\section*{Surface-state superlattice on Cu(332): a step barrier that leaks}

\subsection*{Model and data}

I treat the surface state on Cu(332) as a particle of effective mass $m^*$ moving along $x$, the direction in the mean surface perpendicular to the steps. The wave number parallel to the steps is zero. Energies count from the bottom of the surface band on a terrace without steps, so $E=\hbar^2q^2/2m^*$ between steps. The time factor is $e^{-iEt/\hbar}$.

The terraces are (111) planes. The angle $\theta$ between (332) and (111) has $\cos\theta=8/\sqrt{66}$, hence $\sin\theta=1/\sqrt{33}$. For regular steps of height $h$ the spacing is
\begin{equation}
d=\frac{h}{\sin\theta}=\sqrt{33}\,h .
\end{equation}
I assume $h=0.21$ nm and $m^*=0.4\,m_e$, which gives $d=1.21$ nm.

Each step is a delta barrier whose strength does not depend on energy. Its real part $U_0a>0$ is one quantity, height times width. At a step an electron can also pass into bulk states, from which the model lets none return. Made-up readings for a single step, at wave number $k=2$ nm$^{-1}$, are a transmitted fraction $|t|^2=0.45$ and a reflected fraction $|r|^2=0.25$. I want the level at Bloch wave number $K=0$ in the lowest band.

\subsection*{First attempt (wrong)}

\textbf{This attempt gives a wrong level.} I took the barrier as real:
\begin{equation}
V(x)=U_0a\sum_n\delta(x-nd),\qquad q_0=\frac{m^*U_0a}{\hbar^2}\quad\text{(wrong here)}.
\label{eq:wrong}
\end{equation}
At a single real barrier $\psi$ is continuous and $\psi'$ jumps by $2q_0\psi$. This gives
\begin{equation}
|t|^2=\frac{1}{1+q_0^2/k^2},\qquad q_0=k\sqrt{\frac{1}{|t|^2}-1}.
\label{eq:realT}
\end{equation}
From the transmission reading I got $q_0=2.21$ nm$^{-1}$. For the periodic array the real barrier gives
\begin{equation}
\cos Kd=\cos qd+\frac{q_0}{q}\sin qd .
\end{equation}
At $K=0$ the band bottom obeys $\tan(qd/2)=q_0/q$. With $y=qd/2$ this reads $y\tan y=q_0d/2$, whose lowest root is $y=0.951$. The attempt ends with a sharp level at
\begin{equation}
E_{\text{wrong}}=\frac{2\hbar^2y^2}{m^*d^2}=237\ \text{meV}.
\end{equation}

\subsection*{The symptom}

A real barrier conserves probability, so it needs $|r|^2=1-|t|^2=0.55$. The reading is 0.25. If I instead extract the real strength from the reflected fraction, I get
\begin{equation}
q_0=k\sqrt{\frac{|r|^2}{1-|r|^2}}=1.15\ \text{nm}^{-1},
\end{equation}
which contradicts the value from transmission. One real number cannot fit both readings. A fraction 0.30 of the incident current is missing from the two outgoing surface waves.

\subsection*{The faulty line}

The fault is \eqref{eq:wrong}. It leaves out absorption into bulk states, so \eqref{eq:realT} books every electron that is not transmitted as reflected. Loss at the step requires a complex strength:
\begin{equation}
U_0a\;\longrightarrow\;U_0a-iW,\qquad W>0 .
\end{equation}
The minus sign goes with the time factor $e^{-iEt/\hbar}$: each step then removes probability at the rate $(2W/\hbar)|\psi|^2$, with $\psi$ taken at the step.

\subsection*{Mended derivation}

\paragraph{One step.} I define
\begin{equation}
\tilde q=q_0-iq_1,\qquad q_0=\frac{m^*U_0a}{\hbar^2},\qquad q_1=\frac{m^*W}{\hbar^2}.
\end{equation}
For a wave incident from the left, continuity gives $1+r=t$, and the jump in slope gives $ik[t-(1-r)]=2\tilde q\,t$. Therefore
\begin{equation}
t=\frac{1}{1+i\tilde q/k},\qquad
|t|^2=\frac{1}{(1+q_1/k)^2+(q_0/k)^2}.
\label{eq:t}
\end{equation}
With $r=t-1$ the absorbed fraction is
\begin{equation}
A=1-|t|^2-|r|^2=\frac{2q_1}{k}|t|^2 .
\end{equation}
The two readings now fix both parts of the barrier:
\begin{equation}
q_1=\frac{kA}{2|t|^2},\qquad
q_0=k\sqrt{\frac{1}{|t|^2}-\left(1+\frac{q_1}{k}\right)^2}.
\end{equation}
The positive root belongs to the assumed repulsive barrier. I find $q_0=1.33$ nm$^{-1}$ and $q_1=0.667$ nm$^{-1}$, that is, $U_0a=0.254$ eV\,nm and $W=0.127$ eV\,nm.

\paragraph{The array.} Across a terrace and the next step, the pair $(\psi,\psi')$ is multiplied by
\begin{equation}
M=\begin{pmatrix}1&0\\2\tilde q&1\end{pmatrix}
\begin{pmatrix}\cos qd&\sin(qd)/q\\-q\sin qd&\cos qd\end{pmatrix}.
\end{equation}
Its determinant is 1, so Bloch's condition gives $\cos Kd=\tfrac12\operatorname{tr}M$:
\begin{equation}
\cos Kd=\cos qd+\frac{\tilde q}{q}\sin qd .
\end{equation}
At $K=0$ the half-angle formulas turn this into
\begin{equation}
2\sin\frac{qd}{2}\cos\frac{qd}{2}\left(\tan\frac{qd}{2}-\frac{\tilde q}{q}\right)=0 .
\end{equation}
The level that starts at $E=0$ for a vanishing barrier comes from the bracket. With $y=qd/2$,
\begin{equation}
y\tan y=g,\qquad g=\frac{\tilde q d}{2},\qquad
E=\frac{2\hbar^2y^2}{m^*d^2}=E_r-\frac{i\Gamma}{2}.
\label{eq:level}
\end{equation}
The probability decays as $e^{-\Gamma t/\hbar}$.

\paragraph{Limits.} For $|g|\to0$, $y^2\to g$ and
\begin{equation}
E\to\frac{U_0a-iW}{d},
\end{equation}
so the shift is $U_0a/d$ and the width is $\Gamma=2W/d$. For $U_0a\to\infty$ at fixed $W$, $y\to\pi/2$ and $E\to\hbar^2\pi^2/(2m^*d^2)$. In this limit the width vanishes.

\paragraph{The root.} Since $y\tan y=y^2+y^4/3+\dots$, I start from $y^2=g/(1+g/3)$. I then refine with Newton's rule for $F(y)=y\sin y-g\cos y$:
\begin{equation}
y\;\longrightarrow\;y-\frac{y\sin y-g\cos y}{(1+g)\sin y+y\cos y}.
\end{equation}
Four steps give $\operatorname{Re}y=0.823$ and $\operatorname{Im}y=-0.146$. Equation \eqref{eq:level} then gives
\begin{equation}
E_r=172\ \text{meV},\qquad \Gamma=126\ \text{meV},
\end{equation}
and a lifetime $\hbar/\Gamma=5.24$ fs.

\paragraph{Check by counting loss.} At $K=0$ equal currents enter and leave a period, so the step accounts for all the decay:
\begin{equation}
\Gamma=\frac{2W|\psi(0)|^2}{\int_0^d|\psi|^2\,dx},\qquad
\psi(x)=\cos\left[q\left(x-\tfrac d2\right)\right].
\end{equation}
Evaluating the integral with the complex $q$ gives 126 meV, in agreement with the root.

\subsection*{Size of the error}

For this model of Cu(332), the first attempt places the level too high by
\begin{equation}
E_{\text{wrong}}-E_r=65.0\ \text{meV},
\end{equation}
or 37.8\% of the mended value. It also gives zero width instead of 126 meV.

I can split the shift error by keeping the mended $q_0$ and setting $q_1=0$. That level lies at 164 meV. Misreading loss as reflection therefore raises the level by 72.4 meV, while dropping the imaginary part from the array equation lowers it by 7.39 meV. The two errors partly cancel. Correcting $q_0$ alone would still leave the level too low and without a width, so the complex strength has to enter both the single-step fit and the Bloch condition.

The plot below shows $E_r$ and $\Gamma$ from the mended model against the reflected fraction, with $|t|^2=0.45$, $k=2$ nm$^{-1}$ and $d=1.21$ nm held fixed. As $|r|^2$ rises, the level climbs and the width shrinks. Only at $|r|^2=0.55$, where no current is lost, does the level reach $E_{\text{wrong}}$ and the width vanish.

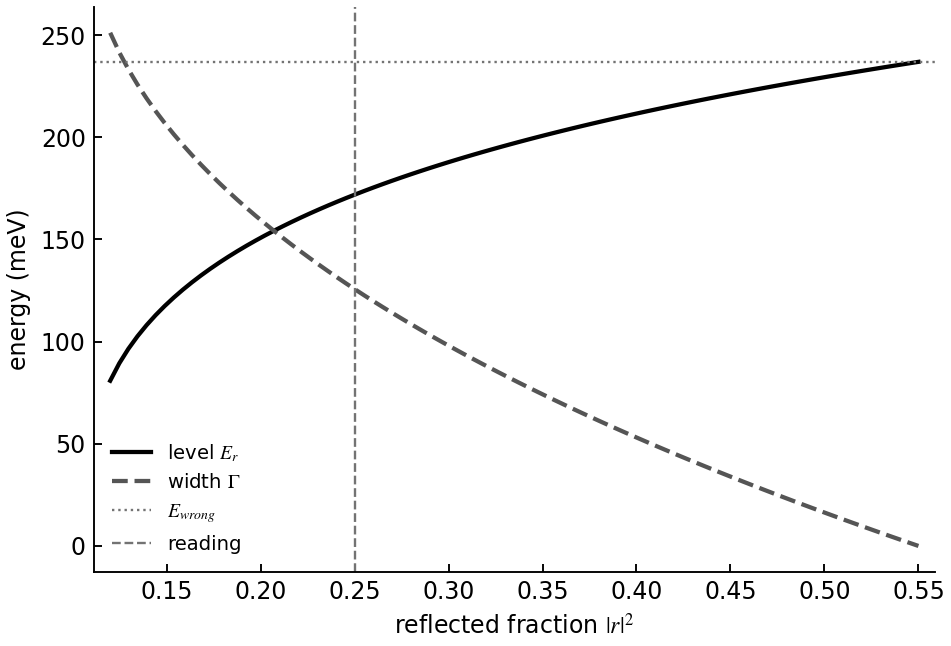

